## Bogoliubov fluctuations in a gas of $^6$Li$_2$ molecules

### Problem

A uniform gas of $^6$Li$_2$ Feshbach molecules on the BEC side of the resonance is modelled as $N$ structureless bosons in a periodic box of volume $V$, in the ground state. They repel through a contact interaction.

| Quantity | Value |
|---|---|
| molecular mass $m$ | 12.03 amu |
| density of molecules $n=N/V$ | 10¹³ cm$^{-3}$ |
| number of molecules $N$ | 2 × 10⁵ |
| molecule–molecule scattering length $a$ (assumed) | 40 nm |

Energies are counted from $N$ isolated molecules at rest, so the internal binding energy is left out.

Find, at leading order in (a) and to first order in the Gaussian fluctuations in (b)–(d):

- **(a)** the excitation energies at wavelengths $\lambda=2\pi/k$ of 10000, 2000 and 500 nm, and the speed of sound;
- **(b)** the number of molecules outside the condensate;
- **(c)** the energy per molecule and the chemical potential;
- **(d)** the density at which, for the same $a$, the fluctuation energy is a fraction 0.05 of the mean-field energy.

### Solution

**1. Action.** Let $e_k=\hbar^2k^2/2m$, let $g_0$ be the bare coupling and $\mu$ the chemical potential. With $\beta=1/k_BT$ cut into $M$ slices of length $\epsilon=\beta/M$, the coherent-state path integral is

$$Z=\int D[\psi^*,\psi]\;e^{-S},$$

$$S=\sum_{j=1}^{M}\int d^3r\Big[\psi_j^*(\psi_j-\psi_{j-1})+\epsilon\,\psi_j^*\Big(-\tfrac{\hbar^2\nabla^2}{2m}-\mu\Big)\psi_{j-1}+\tfrac{\epsilon g_0}{2}\psi_j^{*2}\psi_{j-1}^2\Big].$$

Here $\psi_0=\psi_M$. Normal ordering puts $\psi^*$ one slice later than $\psi$.

Put $\psi_j=\sqrt{n_0}+V^{-1/2}\sum_{k\neq0}\varphi_{k,j}e^{i\mathbf k\cdot\mathbf r}$.

- Order 0: $S_0=\beta V(-\mu n_0+g_0n_0^2/2)$. It is stationary at $\mu=g_0n_0$, where $S_0=-\beta V\mu^2/2g_0$.
- Order 1: vanishes, since $\mathbf k\ne0$.
- Order 2: the kinetic term, $-\mu$ and $2g_0n_0$ add up to $A_k=e_k+\mu$. The pair terms have the coefficient $B=\mu$.

For one pair $(\mathbf k,-\mathbf k)$, with $q=1-\epsilon A_k$,

$$S_2=\sum_j\Big[\sum_{\mathbf p=\pm\mathbf k}\varphi_{\mathbf p,j}^*(\varphi_{\mathbf p,j}-q\,\varphi_{\mathbf p,j-1})+\epsilon B\big(\varphi_{\mathbf k,j}\varphi_{-\mathbf k,j}+\text{c.c.}\big)\Big].$$

**2. Gaussian integral.** A Fourier transform over slices, with $\theta_l=2\pi l/M$, couples $\varphi_{\mathbf k,l}$ to $\varphi^*_{-\mathbf k,-l}$. Each $2\times2$ block has the determinant

$$D_l=|1-qe^{i\theta_l}|^2-\epsilon^2B^2 .$$

Define $E_k=\sqrt{A_k^2-B^2}$ and $u$ by $\sinh(u/2)=\epsilon E_k/2\sqrt q$. Then $D_l=2q(\cosh u-\cos\theta_l)$, and

$$\prod_{l=0}^{M-1}D_l=4q^M\sinh^2\frac{Mu}{2}\;\longrightarrow\;4e^{-\beta A_k}\sinh^2\frac{\beta E_k}{2}\qquad(M\to\infty).$$

The pair therefore contributes

$$Z_{\text{pair}}=\frac{e^{-\beta(E_k-A_k)}}{(1-e^{-\beta E_k})^2}.$$

These are two oscillators with quantum $E_k$ and joint zero-point energy $E_k-A_k$. The term $-A_k$ comes from the slice offset in $\psi_j^*\psi_{j-1}$. Inserting $A_k$ and $B$,

$$E_k=\sqrt{e_k(e_k+2\mu)} .$$

**3. Renormalised coupling.** At zero temperature

$$\frac{\Omega}{V}=-\frac{\mu^2}{2g_0}+\frac1{2V}\sum_{k\neq0}(E_k-e_k-\mu).$$

For large $k$ the summand tends to $-\mu^2/2e_k$, so the sum grows with the momentum cutoff $\Lambda$. The Lippmann–Schwinger equation for two molecules at zero energy links $g_0$ to the scattering length:

$$\frac1{g_0}=\frac1g-\frac1V\sum_{k\neq0}\frac1{2e_k},\qquad g=\frac{4\pi\hbar^2a}{m}.$$

Substitution gives

$$\frac{\Omega}{V}=-\frac{\mu^2}{2g}+w(\mu),\qquad w=\frac1{2V}\sum_{k\neq0}\Big(E_k-e_k-\mu+\frac{\mu^2}{2e_k}\Big).$$

Premise: $na^3\ll1$, with $\Lambda$ chosen so that $\sqrt{8\pi na}\ll\Lambda\ll1/a$. Then $g_0\to g$ and $\mu\to gn$ at leading order, and the convergent integral may run to infinity.

Let $V\to\infty$ and $k=k_0x$ with $k_0=\sqrt{2m\mu}/\hbar$, so that $e_k=\mu x^2$:

$$w=\frac{\mu k_0^3}{4\pi^2}\int_0^\infty x^2\Big[x\sqrt{x^2+2}-x^2-1+\frac1{2x^2}\Big]dx .$$

An antiderivative is

$$\tfrac15(x^2+2)^{5/2}-\tfrac23(x^2+2)^{3/2}-\tfrac{x^5}5-\tfrac{x^3}3+\tfrac x2 .$$

It vanishes at infinity and equals $-8\sqrt2/15$ at $x=0$. The integral is $8\sqrt2/15$, and

$$w(\mu)=\frac{8}{15\pi^2}\frac{m^{3/2}\mu^{5/2}}{\hbar^3}.$$

**4. Energy at fixed density.** From $n=-\partial(\Omega/V)/\partial\mu$ follows $\mu=g(n+w')$. Therefore

$$\frac EV=\frac\Omega V+\mu n=\frac{\mu^2}{2g}+w-\mu w'=\frac{gn^2}2+w(gn)$$

to first order in $w$: the terms $\pm gn\,w'$ cancel. With $g=4\pi\hbar^2a/m$,

$$\frac EN=\frac{gn}2\Big[1+\frac{128}{15}\sqrt{\frac{na^3}\pi}\Big].$$

The second term is the Lee–Huang–Yang energy. Differentiating $E$ with respect to $N$ at fixed $V$,

$$\mu=gn\Big[1+\frac{32}3\sqrt{\frac{na^3}\pi}\Big].$$

**5. Depletion.** In the pair Hamiltonian $A_k$ multiplies the sum of the two occupations. By the Hellmann–Feynman theorem, at fixed $B$,

$$2\langle n_k\rangle=\frac{\partial(E_k-A_k)}{\partial A_k}=\frac{A_k}{E_k}-1 .$$

Summing over $\mathbf k$ with $\mu\to gn$,

$$n-n_0=\frac{k_0^3}{4\pi^2}\int_0^\infty x^2\Big[\frac{x^2+1}{x\sqrt{x^2+2}}-1\Big]dx=\frac{k_0^3}{4\pi^2}\,\frac{\sqrt2}3 .$$

Since $k_0^2=8\pi na$ at this order,

$$\frac{n-n_0}n=\frac83\sqrt{\frac{na^3}\pi}.$$

### Numbers

**Scales.**

- $g=4\pi\hbar^2a/m=$ 2.80 × 10⁻⁴⁹ J m$^3$.
- $gn=$ 2.80 × 10⁻³⁰ J, or $gn/h=$ 4.22 kHz.
- $na^3=$ 6.40 × 10⁻⁴, so $\sqrt{na^3/\pi}=$ 0.0143.

**(a) Spectrum.** At leading order $\mu=gn$, so $E_k=\sqrt{e_k(e_k+2gn)}$. For $e_k\ll gn$ it becomes $E_k=\hbar v_sk$ with

$$v_s=\sqrt{gn/m}.$$

The speed of sound is $v_s=$ 11.8 mm/s. For $e_k\gg gn$ the spectrum tends to $e_k+gn$. All energies below are divided by $h$ and given in kHz.

The wavenumber $k$ is varied in the plot of $E_k$ and its two limiting laws, with $n=$ 10¹³ cm$^{-3}$ and $a=$ 40 nm held fixed. $E_k$ follows the sound law at small $k$ and $e_k+gn$ at large $k$. Around the marked wavenumber, where $e_k=gn$, it lies between the two and passes from one to the other.

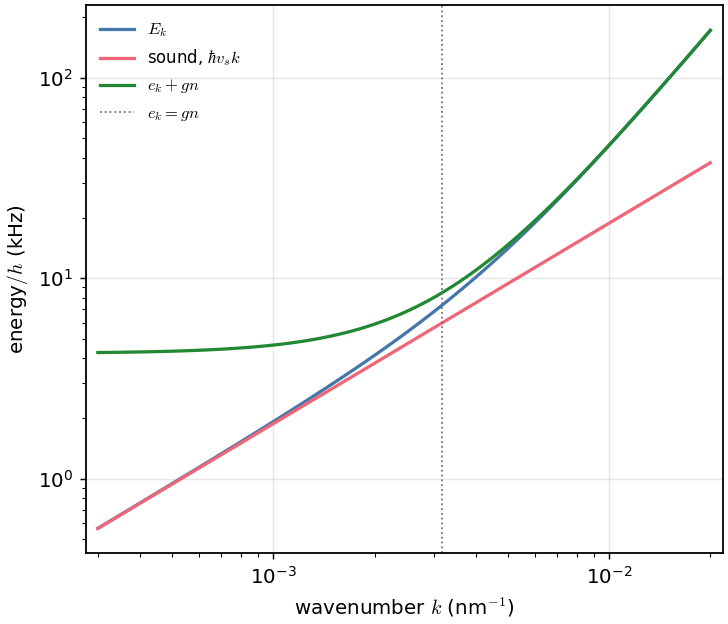

| $\lambda$ (nm) | $e_k/h$ | $E_k/h$ | $\hbar v_sk/h$ | $(e_k+gn)/h$ |
|---|---|---|---|---|
| 10000 | 0.166 | 1.20 | 1.18 | 4.39 |
| 2000 | 4.15 | 7.23 | 5.92 | 8.37 |
| 500 | 66.3 | 70.4 | 23.7 | 70.6 |

At the longest wavelength the sound law differs from $E_k$ by 0.97 %. At the shortest one $e_k+gn$ differs from $E_k$ by 0.18 %.

**(b) Depletion.** The fraction outside the condensate is $\frac83\sqrt{na^3/\pi}=$ 0.0381. This makes 7610 of the 2 × 10⁵ molecules, and a condensate density $n_0=$ 9.62 × 10¹² cm$^{-3}$.

**(c) Energy and chemical potential.**

- Mean field: $gn/2=$ 1.40 × 10⁻³⁰ J per molecule, or 2.11 kHz after division by $h$.
- Relative Lee–Huang–Yang term: $\frac{128}{15}\sqrt{na^3/\pi}=$ 0.122.
- Sum: $E/N=$ 1.57 × 10⁻³⁰ J, or $E/(Nh)=$ 2.37 kHz.
- Chemical potential: $\mu=$ 3.22 × 10⁻³⁰ J, or $\mu/h=$ 4.87 kHz.

**(d) Density for a chosen fraction.** Setting $\frac{128}{15}\sqrt{na^3/\pi}=f$ gives

$$n=\frac{\pi}{a^3}\Big(\frac{15f}{128}\Big)^2 .$$

For $f=$ 0.05 this is $n=$ 1.69 × 10¹² cm$^{-3}$.

The values in (a)–(d) belong to the model with the assumed $a$. At fixed $a$ the relative depletion and the relative Lee–Huang–Yang term both scale as $\sqrt n$, and their ratio is $5/16$ at every density to which the first-order formulas apply.